# How much silicon is consumed when oxide closes a 2 µm trench or a round hole?

A long, deep trench of width $w=2\ \mu\mathrm{m}$ in the silicon of a power device is to be filled by thermally oxidising its walls. As a model, assume that the oxide occupies $g=2.2$ times the volume of the silicon consumed.

1. How much silicon has each wall lost at closure, and how thick is its oxide?
2. What changes for a deep round hole of initial radius $a_0=w/2=1\ \mu\mathrm{m}$?
3. For a row of trenches or holes at pitch $p=5\ \mu\mathrm{m}$, how much silicon remains between neighbours?

For the trench I set the oxide thickness to $w/2$ and got a loss of $w/(2g)=0.455\ \mu\mathrm{m}$ per wall. Is that right?

## Answer

No: the walls recede as they oxidise, so the oxide must also fill the space that the consumed silicon vacates.

**Premises.** Take a cross-section far from the mouth and the bottom. The remaining silicon is rigid, its walls recede uniformly, and all consumed silicon ends up in the oxide. The oxide is incompressible, with constant $g>1$, and flows within the cross-section but not along the depth. Its area is therefore $g$ times the silicon area consumed. All numbers below belong to this model.

**1. Trench**

When each wall has receded by $s$, it carries oxide of thickness $t=gs$. The silicon walls are $w+2s$ apart, so the open gap is

$$d=w+2s-2t=w-2(g-1)s.$$

Your value $s=w/(2g)$ leaves $d=w/g=0.909\ \mu\mathrm{m}$ open. Closure requires $d=0$, which gives

$$s_c=\frac{w}{2(g-1)}=\frac{2\ \mu\mathrm{m}}{2(2.2-1)}=0.833\ \mu\mathrm{m},$$

$$t_c=\frac{gw}{2(g-1)}=1.83\ \mu\mathrm{m}.$$

The finished oxide slab is $2t_c=3.67\ \mu\mathrm{m}$ wide.

**2. Round hole**

Let $b$ be the radius of the silicon wall and $a$ that of the free oxide surface. The oxide fills the ring from $a$ to $b$, and the consumed silicon filled the ring from $a_0$ to $b$:

$$\pi(b^2-a^2)=g\,\pi(b^2-a_0^2),$$

$$a^2=g\,a_0^2-(g-1)\,b^2.$$

The hole closes at $a=0$, when

$$b_c=a_0\sqrt{\frac{g}{g-1}}=1\ \mu\mathrm{m}\times1.354=1.354\ \mu\mathrm{m}.$$

The oxide now reaches from the wall to the axis, so $b_c$ is also its thickness. The wall has lost

$$b_c-a_0=0.354\ \mu\mathrm{m}$$

of silicon.

To compare the shapes, note that an opening of initial area $A_0$ becomes a plug of area $A_c$ with $A_c=g(A_c-A_0)$. Hence $A_c=kA_0$, where $k=g/(g-1)=1.83$. The trench gains this factor in one dimension, while the hole gains $\sqrt{k}$ in each of two. For $a_0=w/2$ the ratio of the silicon recessions is

$$\frac{b_c-a_0}{s_c}=\frac{\sqrt{k}-1}{k-1}=\frac{1}{\sqrt{k}+1}=0.425.$$

Since $k>1$, the wall of the hole recedes less than half as far as that of the trench.

How much of each opening is left once its wall has receded by $s$? The plot shows the trench gap $d$ and the hole diameter $2a$ (with $b=a_0+s$) for $w=2a_0=2\ \mu\mathrm{m}$ and $g=2.2$: the gap shrinks linearly to zero at $s=0.833\ \mu\mathrm{m}$, while the diameter falls ever more steeply and vanishes at $s=0.354\ \mu\mathrm{m}$. At your value $s=w/(2g)$ the hole has already closed, but the trench is still open by $0.909\ \mu\mathrm{m}$.

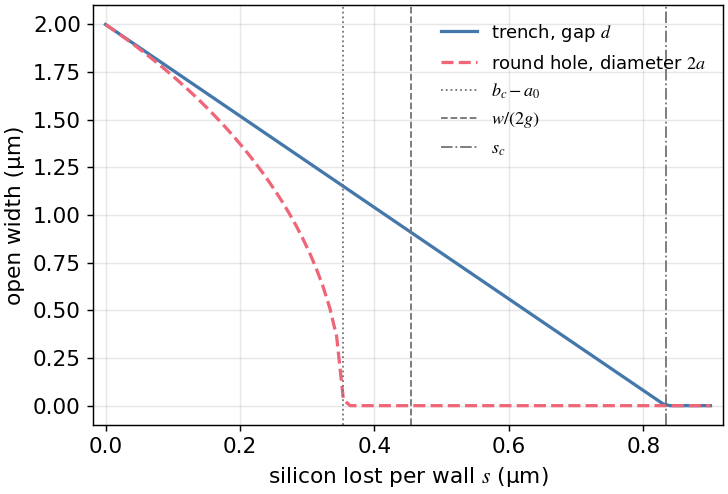

**3. Silicon between neighbours**

Along the line joining neighbouring centres, the silicon is initially $p-w=3\ \mu\mathrm{m}$ wide. At closure its width is

$$p-2t_c=1.33\ \mu\mathrm{m}\quad\text{(trenches)},$$

$$p-2b_c=2.29\ \mu\mathrm{m}\quad\text{(holes)}.$$

Both widths are positive, so neighbouring oxide fronts have not met and the balance for a single opening holds up to closure.